\textbf{Student:} Friction with memory depends on the whole past of a trajectory. How can an update that stores no history produce it?

\textbf{Lecturer:} By carrying extra variables. Take one classical coordinate $x$ of mass $m$ in a smooth, time-independent potential. Use the mass-scaled variables $q=\sqrt{m}\,x$ and $p=\sqrt{m}\,\dot x$, so that the energy is $p^2/2+V(q)$, and write $\theta=k_{\mathrm B}T_{\mathrm b}$ for a bath at temperature $T_{\mathrm b}$. Add a column $s$ of $n$ auxiliary momenta with the units of $p$, and stack $p$ and $s$ into a column $z$. Our premise is the Markovian equation
\begin{equation}\label{eq:sde}
\dot q=p,\qquad \dot z=-V'(q)\,e_p-Az+B\,\xi(t).
\end{equation}
Here $e_p$ is the unit column along $p$. The column $\xi$ holds $n+1$ Gaussian white noises, independent of the initial state, with zero mean and $\langle\xi(t)\xi(t')^{\top}\rangle=I\,\delta(t-t')$, where $I$ is the identity and $\top$ the transpose. The matrices are real and constant, with blocks
\begin{equation}
A=\begin{pmatrix}a_{pp}&a^{\top}\\ \bar a&A_{ss}\end{pmatrix},\qquad
B=\begin{pmatrix}b^{\top}\\ B_s\end{pmatrix}.
\end{equation}
The columns $a$ and $\bar a$ have length $n$, and $b$ has length $n+1$.

\textbf{Student:} Every term there is local in time. Where is the memory?

\textbf{Lecturer:} It appears when we eliminate $s$. The lower rows read $\dot s=-A_{ss}s-\bar a\,p+B_s\xi$. Multiplying by $e^{tA_{ss}}$ and integrating from $0$ to $t$ gives
\begin{equation}
s(t)=y(t)-\int_0^t e^{-(t-u)A_{ss}}\,\bar a\,p(u)\,du,
\end{equation}
where the part independent of the history of $p$ is
\begin{equation}\label{eq:y}
y(t)=e^{-tA_{ss}}s(0)+\int_0^t e^{-(t-u)A_{ss}}B_s\,\xi(u)\,du.
\end{equation}
Insert this into the top row, $\dot p=-V'-a_{pp}p-a^{\top}s+b^{\top}\xi$. The result is the generalised Langevin equation
\begin{equation}\label{eq:gle}
\dot p=-V'(q)-\int_0^t K(t-u)\,p(u)\,du+\zeta(t),
\end{equation}
with random force $\zeta=b^{\top}\xi-a^{\top}y$ and kernel
\begin{equation}\label{eq:kernel}
K(t)=2a_{pp}\,\delta(t)-a^{\top}e^{-|t|A_{ss}}\,\bar a .
\end{equation}

\textbf{Student:} The top row contains $a_{pp}$ once. Why twice in the kernel?

\textbf{Lecturer:} We extend $K$ to negative times as an even function. The delta function then sits at the end of the integration range in \eqref{eq:gle}, where by convention it has half weight, and the integral returns $a_{pp}\,p(t)$.

\textbf{Student:} The temperature has not entered yet. Why should this sample a canonical distribution?

\textbf{Lecturer:} That is a condition on $B$. The probability density of \eqref{eq:sde} obeys the Fokker--Planck equation
\begin{equation}
\partial_t\rho=-p\,\partial_q\rho+V'\,\partial_p\rho
+\nabla_z\cdot\left(Az\,\rho+\tfrac12BB^{\top}\nabla_z\rho\right).
\end{equation}
Suppose that $e^{-V/\theta}$ is integrable, and try
\begin{equation}
\rho_0\propto\exp\left[-\frac{V(q)+z^{\top}z/2}{\theta}\right].
\end{equation}
The first two terms give $pV'\rho_0/\theta$ and $-pV'\rho_0/\theta$, which cancel. Since $\nabla_z\rho_0=-z\rho_0/\theta$, the rest is
\begin{equation}
\nabla_z\cdot(Gz\,\rho_0)=\left(\mathrm{tr}\,G-\frac{z^{\top}Gz}{\theta}\right)\rho_0,
\qquad G=A-\frac{BB^{\top}}{2\theta}.
\end{equation}
If this vanishes for all $z$, then $z=0$ forces the trace to vanish, so the quadratic form vanishes too and $G$ is antisymmetric. Conversely, an antisymmetric $G$ makes both terms zero. Thus $\rho_0$ is stationary if and only if $G+G^{\top}=0$, that is,
\begin{equation}\label{eq:fdt}
BB^{\top}=\theta\,(A+A^{\top}).
\end{equation}
A real $B$ exists when $A+A^{\top}$ is positive semidefinite, which we require. Integrating $\rho_0$ over $s$ leaves the canonical density of $q$ and $p$.

\textbf{Student:} Stationary does not mean reached. The choice $A=B=0$ satisfies \eqref{eq:fdt} and conserves the energy.

\textbf{Lecturer:} Correct. For a general $V$, equating time averages with canonical averages takes ergodicity as a further premise. For force-free momenta we will prove relaxation directly.

\textbf{Student:} I also doubt the random force. It contains $a$ but no $\bar a$, so how can its correlation match the kernel?

\textbf{Lecturer:} Through the off-diagonal block of \eqref{eq:fdt}. The three blocks are
\begin{equation}\label{eq:blocks}
b^{\top}b=2\theta a_{pp},\qquad B_sb=\theta(a+\bar a),\qquad
B_sB_s^{\top}=\theta(A_{ss}+A_{ss}^{\top}).
\end{equation}
Draw $s(0)$ from $\rho_0$, with zero mean and covariance $\theta I$. By It\^o's rule the covariance $\Sigma=\langle yy^{\top}\rangle$ obeys
\begin{equation}
\dot\Sigma=-A_{ss}\Sigma-\Sigma A_{ss}^{\top}+B_sB_s^{\top},
\end{equation}
and the third block makes the right side zero at $\Sigma=\theta I$, so $\Sigma$ keeps that value. For $t>t'>0$, put $E=e^{-(t-t')A_{ss}}$. Equation \eqref{eq:y} gives $\langle y(t)y(t')^{\top}\rangle=\theta E$ and $\langle y(t)\xi(t')^{\top}\rangle=EB_s$, while $\xi(t)$ is independent of the earlier $y(t')$. Hence
\begin{equation}
\langle\zeta(t)\zeta(t')\rangle=\theta\,a^{\top}Ea-a^{\top}EB_sb
=-\theta\,a^{\top}E\,\bar a .
\end{equation}
The white part of $\zeta$ adds $b^{\top}b\,\delta(t-t')$, and the correlation is symmetric in the two times. With the first block of \eqref{eq:blocks} we obtain the fluctuation--dissipation relation
\begin{equation}
\langle\zeta(t)\zeta(t')\rangle=\theta\,K(t-t').
\end{equation}

\textbf{Student:} All that is in continuous time. Won't a finite step $h$ spoil the temperature?

\textbf{Lecturer:} Separate the thermostat part, $\dot z=-Az+B\xi$ at fixed $q$. It is linear, so an integrating factor solves it for any $h$:
\begin{equation}
z(t+h)=Tz(t)+\int_0^h e^{-uA}B\,\xi(t+h-u)\,du,\qquad T=e^{-hA}.
\end{equation}
The integral is Gaussian, has zero mean and is independent of $z(t)$. To find its covariance, let $C$ be a symmetric solution of $AC+CA^{\top}=BB^{\top}$; under \eqref{eq:fdt} we take $C=\theta I$. The derivative of $e^{-uA}Ce^{-uA^{\top}}$ with respect to $u$ is then $-e^{-uA}BB^{\top}e^{-uA^{\top}}$, so the covariance is
\begin{equation}\label{eq:cov}
\int_0^h e^{-uA}BB^{\top}e^{-uA^{\top}}\,du=C-TCT^{\top}.
\end{equation}
The integrand is positive semidefinite, so this matrix has a real factor $S$. With a fresh column $\eta$ of independent standard normal numbers, the update
\begin{equation}\label{eq:step}
z\leftarrow Tz+S\eta,\qquad T=e^{-hA},\qquad SS^{\top}=C-TCT^{\top}
\end{equation}
therefore has the exact transition probability of the thermostat part. It maps the covariance $C$ to $TCT^{\top}+SS^{\top}=C$, so it preserves $\rho_0$.

After $k$ steps from a fixed $z_0$, the mean is $T^kz_0$ and the covariance is $C-T^kC(T^k)^{\top}$. If every eigenvalue of $A$ has a positive real part, $T^k$ tends to zero and the momenta relax to the Gaussian of covariance $C$.

\textbf{Student:} You dropped the force. Does the step stay exact when you put it back?

\textbf{Lecturer:} No. Place a velocity Verlet step of length $h$ between two thermostat steps of length $h/2$, and take $V=\omega_0^2q^2/2$ with $0<\omega_0h<2$. The Verlet map is
\begin{equation}
q_1=\left(1-\tfrac12\omega_0^2h^2\right)q+hp,\qquad
p_1=p-\tfrac12h\omega_0^2\,(q+q_1).
\end{equation}
Substitution shows that it has unit Jacobian and conserves $p^2+(1-\omega_0^2h^2/4)\,\omega_0^2q^2$. All three substeps thus preserve a Gaussian in which $q$ and $z$ are independent, with
\begin{equation}
\langle zz^{\top}\rangle=\theta I,\qquad
\langle q^2\rangle=\frac{\theta}{\omega_0^2\,(1-\omega_0^2h^2/4)}.
\end{equation}
The position variance exceeds the canonical $\theta/\omega_0^2$, although \eqref{eq:step} has no step-size error.

\textbf{Student:} Suppose I want a single positive exponential. The minus sign in \eqref{eq:kernel} seems to forbid it.

\textbf{Lecturer:} Make the coupling antisymmetric. For a friction rate $\gamma>0$ and a memory time $\tau>0$, choose $n=1$, $\Omega=\sqrt{\gamma/\tau}$ and
\begin{equation}
A=\begin{pmatrix}0&\Omega\\-\Omega&1/\tau\end{pmatrix},\qquad
B=\begin{pmatrix}0&0\\0&\sqrt{2\theta/\tau}\end{pmatrix}.
\end{equation}
These satisfy \eqref{eq:fdt}, and \eqref{eq:kernel} becomes
\begin{equation}
K(t)=\frac{\gamma}{\tau}\,e^{-|t|/\tau},\qquad \int_0^\infty K(t)\,dt=\gamma .
\end{equation}
Take $4\gamma\tau>1$, so that $\omega=\sqrt{\Omega^2-1/(4\tau^2)}$ is real and positive. The matrix $M=A-I/(2\tau)$ obeys $M^2=-\omega^2I$, so the exponential series sums to $e^{-hM}=I\cos\omega h-(M/\omega)\sin\omega h$. Therefore
\begin{equation}\label{eq:T}
T=e^{-h/(2\tau)}\begin{pmatrix}
\cos\omega h+\dfrac{\sin\omega h}{2\omega\tau}&-\dfrac{\Omega}{\omega}\sin\omega h\\[2ex]
\dfrac{\Omega}{\omega}\sin\omega h&\cos\omega h-\dfrac{\sin\omega h}{2\omega\tau}
\end{pmatrix}.
\end{equation}
The eigenvalues of $A$ are $1/(2\tau)\pm i\omega$, so the force-free momenta relax.

\textbf{Student:} No noise acts on $p$ now. Surely one random number per step is enough?

\textbf{Lecturer:} During the step the coupling carries noise from $s$ into $p$. Equation \eqref{eq:T} gives $\det T=e^{-h/\tau}$ and $\mathrm{tr}(TT^{\top})=e^{-h/\tau}[2+\sin^2(\omega h)/(\omega\tau)^2]$. For a $2\times2$ matrix $X$ we have $\det(I-X)=1-\mathrm{tr}\,X+\det X$, so
\begin{equation}
\det\frac{SS^{\top}}{\theta}=e^{-h/\tau}\left[4\sinh^2\frac{h}{2\tau}-\frac{\sin^2\omega h}{\omega^2\tau^2}\right].
\end{equation}
This is positive for $h>0$, because $2\sinh[h/(2\tau)]>h/\tau\ge|\sin\omega h|/(\omega\tau)$. Thus $S$ has rank two, and the step needs two random numbers.

\textbf{Student:} What does the memory change in the motion of a free particle?

\textbf{Lecturer:} Set $V=0$ and let $z$ be stationary. The new noise in \eqref{eq:step} is independent of $z(0)$, so $\langle\dot x(t)\dot x(0)\rangle=(\theta/m)\,T_{pp}(t)$, where $T_{pp}(t)$ is the upper left entry of \eqref{eq:T} at $h=t$. The Green--Kubo formula gives the diffusion coefficient
\begin{equation}\label{eq:D}
D=\frac{\theta}{m}\int_0^\infty T_{pp}(t)\,dt=\frac{\theta}{m}\,(A^{-1})_{pp}
=\frac{\theta}{m\,\Omega^2\tau}=\frac{\theta}{m\gamma}.
\end{equation}
At fixed $\gamma$ it is independent of $\tau$. The memory shows in the shape of the correlation: since $\dot T_{pp}=-(\Omega^2/\omega)\,e^{-t/(2\tau)}\sin\omega t$, the first minimum is negative,
\begin{equation}\label{eq:min}
t_{\min}=\frac{\pi}{\omega},\qquad T_{pp}(t_{\min})=-e^{-\pi/(2\omega\tau)}.
\end{equation}

\textbf{Student:} What does that give for a sodium ion in water?

\textbf{Lecturer:} Model one Cartesian component of a free Na$^+$ ion in wafer-rinse water, with $m=22.99$ amu, $T_{\mathrm b}=300$ K and $h=10$ fs. Assume $\gamma=80\ \mathrm{ps}^{-1}$ and $\tau=50$ fs, so that the results belong to this model. Then $4\gamma\tau=16>1$, $\Omega=40\ \mathrm{ps}^{-1}$ and $\omega=38.7\ \mathrm{ps}^{-1}$. Equation \eqref{eq:T} and the lower-triangular Cholesky factor of $I-TT^{\top}$ give
\begin{equation}
T=\begin{pmatrix}0.9261&-0.3530\\ 0.3530&0.7496\end{pmatrix},\qquad
\frac{S}{\sqrt{\theta}}=\begin{pmatrix}0.1336&0\\ -0.4663&0.3100\end{pmatrix}.
\end{equation}
In the stationary state, the variance of $p$ after a step comes from the old $p$, the old $s$ and the new noise in the fractions 0.8576, 0.1246 and 0.0178, which sum to one and keep the kinetic temperature at 300 K. By \eqref{eq:min}, the normalised velocity correlation falls to $-0.444$ at 81.1 fs. By \eqref{eq:D}, the model ion diffuses with $D=1.36\ \mathrm{nm}^2/\mathrm{ns}$.

How does the memory time change the motion if it leaves $D$ the same? The figure shows the normalised velocity correlation $T_{pp}(t)$ at fixed $\gamma=80\ \mathrm{ps}^{-1}$ for $\tau=10$, 50 and 200 fs, together with the decay $e^{-\gamma t}$ without memory. From the shortest of these memory times to the longest, the first minimum becomes deeper and later and the oscillation lasts longer, yet by \eqref{eq:D} every curve has the same integral $1/\gamma$ over all positive times.

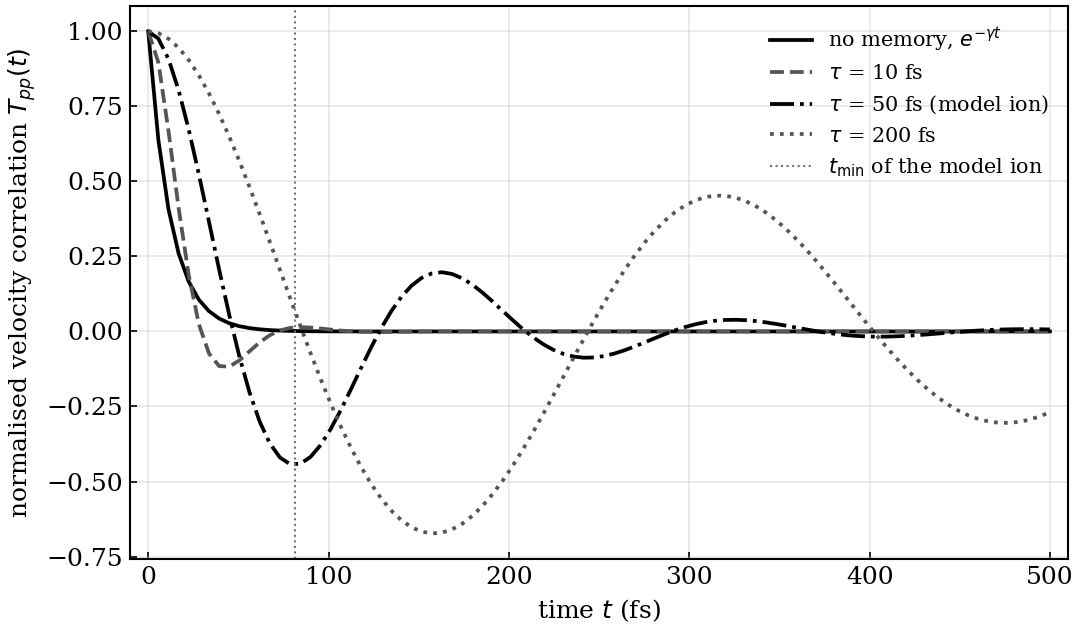

